\section*{Inferring ozone transport and consumption from a cleaning front}

\textbf{Lecturer:} Here is a model exercise. A carbon film coats both faces of a long showerhead slit, closed at its far end. Ozone enters at the mouth. The bare-wall gap is $w=0.5$ mm, each film has thickness $h=200$ nm, and its carbon density is assumed to be $N=100$ atoms per nm$^3$. At the mouth the ozone partial pressure is $p_0=50$ Pa and the temperature is $450$ K. These data were made for the exercise and rounded:

\begin{center}
\begin{tabular}{ccc}
time $t$ (s) & cleared depth $L$ (mm) & ozone uptake $U$ (mg/m)\\
\hline
100 & 8.8 & 45\\
200 & 12.1 & 62\\
400 & 17.5 & 88\\
600 & 21.2 & 110\\
900 & 26.1 & 133
\end{tabular}
\end{center}

$U$ is the mass of ozone consumed since $t=0$, per metre of slit measured across the direction of advance. The standard deviations are $\sigma_L=0.2$ mm and $\sigma_U=1$ mg/m, with independent errors. Find the slot diffusivity $D$ and the number $s$ of ozone molecules consumed per carbon atom removed.

\textbf{Student:} The film has uniform thickness. Why shouldn't the front advance at constant speed?

\textbf{Lecturer:} Because the ozone has farther to travel. Take these premises: ozone is dilute, there is no bulk flow, thermal decomposition is negligible, and cleared walls consume no ozone. Reaction at the film is fast enough to hold the ozone density at zero there, so the front is sharp. Also $h\ll w\ll L$, and $D$ is constant. With a steady profile in the cleared part, the density falls linearly from $n_0=p_0/(k_{\mathrm B}T)$ to zero. The inflow per unit length of slit is therefore $Dn_0w/L$.

Advancing by $dL$ removes $2Nh\,dL$ carbon atoms per unit length, counting both faces. Hence
\begin{equation}
2sNh\,\frac{dL}{dt}=\frac{Dn_0w}{L},
\qquad
L^2=\frac{Dn_0w}{sNh}\,t,
\label{eq:front}
\end{equation}
with $L=0$ at $t=0$. The two faces contribute a factor 2, which cancels the one from integrating $L\,dL$.

\textbf{Student:} Then I fit the depths and get $D$.

\textbf{Lecturer:} Double both $D$ and $s$ in \eqref{eq:front}. What changes?

\textbf{Student:} Nothing. The depths give $D/s$. So I need the uptake.

\textbf{Lecturer:} Yes. With $m=48$ amu for an ozone molecule, the uptake is $U=2msNhL$. Both data columns are then proportional to $\sqrt t$:
\begin{equation}
L=a\sqrt t,\qquad U=g\sqrt t,\qquad
a^2=\frac{Dn_0w}{sNh},\qquad g=2msNh\,a.
\label{eq:slopes}
\end{equation}
Solving the last two relations gives
\begin{equation}
s=\frac{g}{2mNh\,a},\qquad
D=\frac{a\,g}{2mn_0w}.
\label{eq:inverse}
\end{equation}

\textbf{Student:} Should I just use the last row?

\textbf{Lecturer:} Use all five. Minimising $\sum_i(L_i-a\sqrt{t_i})^2$ requires $\sum_i\sqrt{t_i}\,(L_i-a\sqrt{t_i})=0$. The same step applies to $U$, so
\begin{equation}
a=\frac{\sum_i L_i\sqrt{t_i}}{\sum_i t_i},\qquad
g=\frac{\sum_i U_i\sqrt{t_i}}{\sum_i t_i}.
\label{eq:fit}
\end{equation}
The slopes are $a=0.869$ mm\,s$^{-1/2}$ and $g=4.44$ mg\,m$^{-1}$\,s$^{-1/2}$.

\textbf{Student:} I still want to see constant speed ruled out.

\textbf{Lecturer:} Compare the sums of squared depth residuals, divided by $\sigma_L^2$. The square-root law gives 1.8; the best line $L=ct$ gives 2331. Five points and one fitted slope leave four degrees of freedom, so the expected sum for a correct law is 4. The line fails. For the uptake, the square-root law gives 3.2 in units of $\sigma_U^2$.

The cleared depth $L$ is plotted against time with both fits, for $w=0.5$ mm, $h=200$ nm, $p_0=50$ Pa and $T=450$ K. The square-root curve passes close to all five points, whereas the best line runs below the first four and above the last.

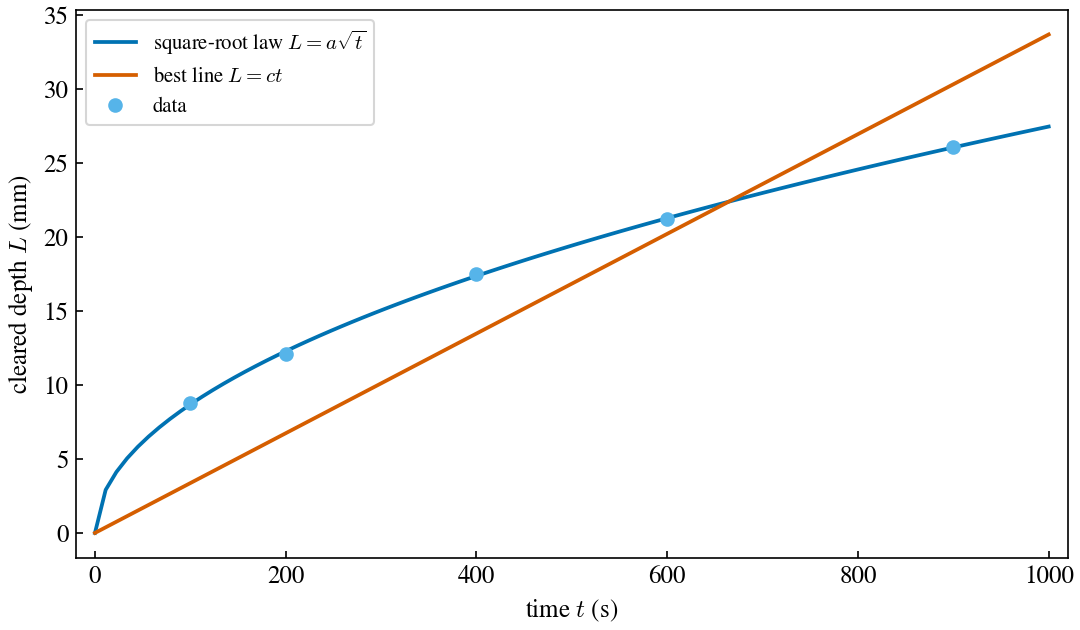

Equation \eqref{eq:inverse} now yields $s=1.60$ and $D=60.2$ cm$^2$/s.

\textbf{Student:} A fraction of an ozone molecule per carbon atom? That can't be right.

\textbf{Lecturer:} It is an average. Suppose the film reacts by two routes:
\begin{equation}
\mathrm{C+O_3\rightarrow CO+O_2},\qquad
\mathrm{C+2\,O_3\rightarrow CO_2+2\,O_2}.
\end{equation}
If a fraction $x$ of the carbon leaves as CO$_2$, then $s=(1-x)+2x=1+x$. Under that premise, $x=0.60$.

\textbf{Student:} Now the errors. The gap is known to 2\% and the film thickness to 3\%, say, each as an independent relative standard deviation. I write $D=a^2sNh/(n_0w)$ and add the relative errors of $a^2$, $s$, $h$ and $w$ in quadrature. That gives 4.8\%.

\textbf{Lecturer:} You have treated $s$ as independent of $a$ and $h$, but you calculated $s$ from them. Start from the measured quantities. Treat $N$, $p_0$ and $T$ as exact, and differentiate the logarithms of \eqref{eq:inverse}:
\begin{equation}
\frac{\delta s}{s}=\frac{\delta g}{g}-\frac{\delta a}{a}-\frac{\delta h}{h},
\qquad
\frac{\delta D}{D}=\frac{\delta g}{g}+\frac{\delta a}{a}-\frac{\delta w}{w}.
\label{eq:errors}
\end{equation}
The thickness has dropped out of $D$: a wrong $h$ shifts $s$ the opposite way and leaves $sh$ unchanged.

\textbf{Student:} And the errors of the slopes?

\textbf{Lecturer:} From \eqref{eq:fit}, $\partial a/\partial L_i=\sqrt{t_i}/\sum_j t_j$. Squaring and summing gives
\begin{equation}
\sigma_a=\frac{\sigma_L}{\sqrt{\sum_i t_i}},\qquad
\sigma_g=\frac{\sigma_U}{\sqrt{\sum_i t_i}}.
\end{equation}
The relative errors are $r_a=\sigma_a/a=0.49$\% and $r_g=\sigma_g/g=0.48$\%. To first order, with $r_h$ and $r_w$ for thickness and gap,
\begin{equation}
r_s=\sqrt{r_a^2+r_g^2+r_h^2},\qquad
r_D=\sqrt{r_a^2+r_g^2+r_w^2}.
\end{equation}
These are 3.1\% and 2.1\%. Your figure for $D$ was more than twice too large.

\textbf{Student:} Would more readings of the front improve $s$?

\textbf{Lecturer:} Very little. Thickness supplies 95\% of the variance of $s$. Even perfect slopes would leave the 3\% from $h$.

\textbf{Student:} One last objection. You used a steady profile although its end was moving.

\textbf{Lecturer:} Test it by keeping the time derivative in $\partial n/\partial t=D\,\partial^2n/\partial x^2$, where $x$ is the distance from the mouth. With $L=2\lambda\sqrt{Dt}$, the profile
\begin{equation}
n=n_0\left[1-\frac{\operatorname{erf}\!\left(x/(2\sqrt{Dt})\right)}{\operatorname{erf}\lambda}\right]
\end{equation}
satisfies the equation and both boundary values. Equating the flux at $x=L$ to the consumption there gives
\begin{equation}
\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon,
\qquad \varepsilon=\frac{n_0w}{2sNh}.
\end{equation}
For small $\varepsilon$, expansion gives $2\lambda^2=\varepsilon(1-\varepsilon/3)$ to second order. The leading term restores \eqref{eq:front}. With the inferred $s$, $\varepsilon$ is 63 parts per million, and the root lowers $L^2$ by 21 parts per million. That is far below the data errors.

\textbf{Student:} So my answer, with one standard deviation each, is $s=1.60\pm0.05$ and $D=(60.2\pm1.3)$ cm$^2$/s.

\textbf{Lecturer:} Yes, for this model and its assumed carbon density. If the two reaction routes hold, the CO$_2$ fraction is $x=0.60\pm0.05$, because subtracting 1 from $s$ leaves its absolute error unchanged.